How the rate of H + H₂ exchange responds to a change

A model of H + H₂ → H₂ + H is specified by its cumulative reaction probability N(E). By what factor does its thermal rate constant k change, at 300 K and at 1000 K, when we raise the threshold, warm the gas, broaden the threshold or double the masses? Answer each prompt marked "Predict" before reading on.

1. From scattering to the rate constant

Take a dilute gas of Boltzmann-distributed reactants with binary collisions on one potential surface. The nuclei count as distinguishable, spin is left out, and both product arrangements of A + BC count as reaction. The number of exchanges per unit volume and time is k times the two number densities. The total energy E in the centre-of-mass frame is measured from the separated reactants at rest in their lowest level. Write β = 1/(k_BT), and μ = 2m/3 for the reduced mass, with atomic mass m = 1.008 amu.

A molecular level i has energy ε_i and degeneracy g_i. At collision energy E_t = E − ε_i, the partial-wave formula for its reaction cross section σ_i is

g_i σ_i = [πħ²/(2μE_t)] N_i(E),
N_i(E) = Σ_J (2J + 1) Σ_r Σ_p |S^J_{p,r}(E)|².

Here J is the total angular momentum and S^J the flux-normalised scattering matrix. The index r runs over the open reactant channels of level i, and p over all open product channels. The Maxwell average of speed times cross section is

k_i = [8/(πμ)]^(1/2) β^(3/2) ∫₀^∞ E_t σ_i exp(−βE_t) dE_t.

Predict: what cancels when k_i is weighted by the population g_i exp(−βε_i)/q_int, where q_int = Σ_i g_i exp(−βε_i)?

Both E_t and g_i cancel, and the exponentials merge into exp(−βE). The constants combine as

[8/(πμ)]^(1/2) β^(3/2) πħ²/(2μ) = 1/(2πħ q_tr),
q_tr = [μk_BT/(2πħ²)]^(3/2).

Summing over levels, with N = Σ_i N_i and N_i = 0 below ε_i, gives

k Q_r = [1/(2πħ)] ∫₀^∞ N(E) exp(−βE) dE.   (1)

Q_r = q_tr q_int is the reactant partition function per unit volume, including relative translation. Every prediction now has two parts: the response of the integral and the response of Q_r.

2. A model table of N(E)

All rates below belong to the following model, in which vibrations are frozen. The molecule is a rigid rotor with levels Bj(j + 1), degeneracies 2j + 1 and an assumed B = 7.5 meV. For each J there are two pathways, one per product arrangement, with threshold E₀ + B‡J(J + 1). We assume E₀ = 0.40 eV and B‡ = 1.2 meV.

At an energy x above its threshold, a pathway transmits with the parabolic-barrier probability P(x) = 1/[1 + exp(−x/w)]. The width is w = ħω/(2π), where ω is the magnitude of the imaginary barrier frequency; we assume w = 15 meV. The model treats J as continuous, so the sum with weight 2J + 1 becomes an integral over J(J + 1). For E > 0 this gives

N(E) = (2w/B‡) ln[1 + exp((E − E₀)/w)].   (2)

E in eV | N(E)
0.25 | 0.00113
0.30 | 0.0318
0.35 | 0.876
0.40 | 17.3
0.45 | 84.2
0.50 | 167
0.55 | 250
0.60 | 333

Continue the table upward along the asymptote 2(E − E₀)/B‡, add the values of N exp(−βE), and multiply by the spacing. Equation (1) then gives k = 4.72 × 10⁻¹⁷ cm³/s at 300 K and 7.83 × 10⁻¹³ cm³/s at 1000 K. Numerical integration of (2) gives 4.73 × 10⁻¹⁷ and 7.83 × 10⁻¹³ cm³/s; the table sums agree with these to within 1 %.

For reasoning we want a closed form. Extend the integral to E = −∞, which converges for s = βw < 1. Integrate by parts, using dN/dE = (2/B‡)P(E − E₀), and substitute t = exp((E − E₀)/w). Euler's integral ∫₀^∞ t^(−s) dt/(1 + t) = π/sin(πs) yields

k = (k_BT)² Γ exp(−βE₀)/(πħB‡Q_r),   (3)
Γ = u/sin u, u = πβw.

The factor Γ tends to 1 for a sharp threshold, w → 0. Here it is 1.88 at 300 K and 1.05 at 1000 K. Since ln(1 + y) ≤ y, the added negative energies contribute at most the fraction s² exp[−(1 − s)E₀/w]/[(1 − s)Γ] of (3), which is 5.9 × 10⁻⁶ at 300 K.

Below, "predicted" factors come from reasoning with (3). "Calculated" factors come from integrating (1) numerically with the changed N(E) and Q_r.

3. Raise the threshold

Predict: E₀ rises by δE₀ = 20 meV. Which temperature feels it more?

The curve N(E) slides to higher energy while Q_r stays fixed. Each part of the integral acquires the same factor exp(−βδE₀), so k falls, and it falls further in the colder gas.

At 300 K: predicted 0.461, calculated 0.461.
At 1000 K: predicted 0.793, calculated 0.793.

4. Warm the gas

Predict: T rises by δT = 10 K. N(E) is unchanged, and both the integral and Q_r grow. Which wins?

The logarithmic temperature derivative of each is its mean energy divided by k_BT². Hence

d ln k/dT = E_a/(k_BT²), E_a = ⟨E⟩ − ⟨E⟩_r.

The mean ⟨E⟩ is taken with weight N(E) exp(−βE), and differentiating the closed form gives ⟨E⟩ = E₀ + k_BT(1 + u cot u). The reactant mean ⟨E⟩_r is (3/2)k_BT plus the mean rotor energy. Because N suppresses energies below the threshold, expect ⟨E⟩ to be the larger and k to rise.

At 300 K the two means are 0.414 and 0.0621 eV, so E_a = 0.352 eV. At 1000 K they are 0.564 and 0.213 eV, so E_a = 0.351 eV. With E_a nearly equal at the two temperatures, the factor 1/T² makes the cold gas more sensitive. To first order in ln k, the rate is multiplied by exp[E_a δT/(k_BT²)].

At 300 K: predicted 1.574, calculated 1.552.
At 1000 K: predicted 1.042, calculated 1.041.

5. Broaden the threshold

Predict: a more sharply curved barrier multiplies w by 1.1. Tunnelling below each threshold increases, but so does reflection above it. Do they cancel?

Since P(x) + P(−x) = 1, the transmission gained at −x equals that lost at +x. The Boltzmann factor weights the gain more heavily, so k rises, and more so in the cold gas. In (3) the change enters through Γ, and to first order

δ ln k = (1 − u cot u) δ ln w.

The coefficient is 1.47 at 300 K and 0.102 at 1000 K.

At 300 K: predicted 1.150, calculated 1.174.
At 1000 K: predicted 1.010, calculated 1.011.

The predictions fall short because the coefficient itself grows with w: its derivative with respect to u is (u − sin u cos u)/sin²u, which is positive for 0 < u < π.

6. Double the masses

Predict: all three masses double, with geometry, barrier curvature and E₀ held fixed. Well above the threshold N(E) doubles. Does k rise?

Both rotational constants halve. The prefactor 1/B‡ doubles, but so does q_int if we estimate it by the integral k_BT/B, and these two changes cancel. Translation multiplies Q_r by 2^(3/2). That leaves the ratio (2/2)·2^(−3/2) = 2^(−3/2), before the width is considered.

Predict: does the width reinforce this drop or oppose it?

At fixed curvature ω varies as m^(−1/2), so u becomes u/√2 and Γ decreases. The width reinforces the drop, and the predicted factor is 2^(−3/2) Γ(u/√2)/Γ(u).

At 300 K: predicted 0.252, calculated 0.265.
At 1000 K: predicted 0.345, calculated 0.350.

The gap comes from the rotor sum, which grows by 1.90 at 300 K and by 1.97 at 1000 K instead of by 2. The rate falls although N(E) is larger above the threshold, because Q_r grows by more than the integral does.

How does each of the four responses vary between the cold and the hot gas? The plot shows the calculated factor against T for each change made alone, with the other parameters as assumed: warming by 10 K, multiplying w by 1.1, raising E₀ by 20 meV and doubling the masses. Every change matters most in the cold gas; as T rises the first three factors move towards 1, while the mass factor levels off near 2^(−3/2).

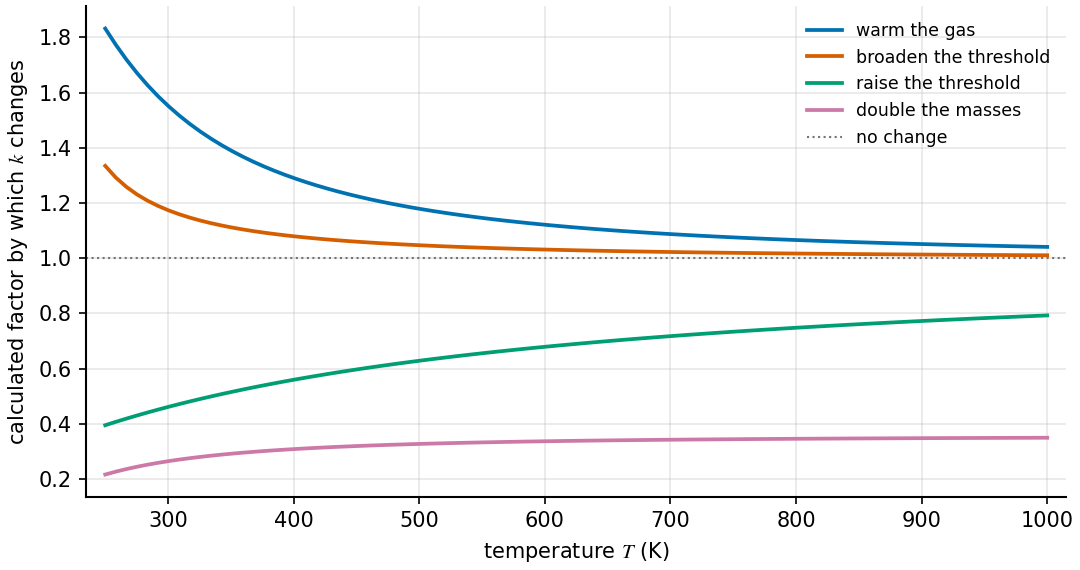

7. Move the reactivity between levels

Predict: reaction probability is transferred from one reactant level to another at each E, with the levels and the total N(E) unchanged. What happens to k?

The individual rate constants k_i change with their N_i. Equation (1) contains the N_i through their sum, and Q_r is untouched, so k stays the same at every temperature.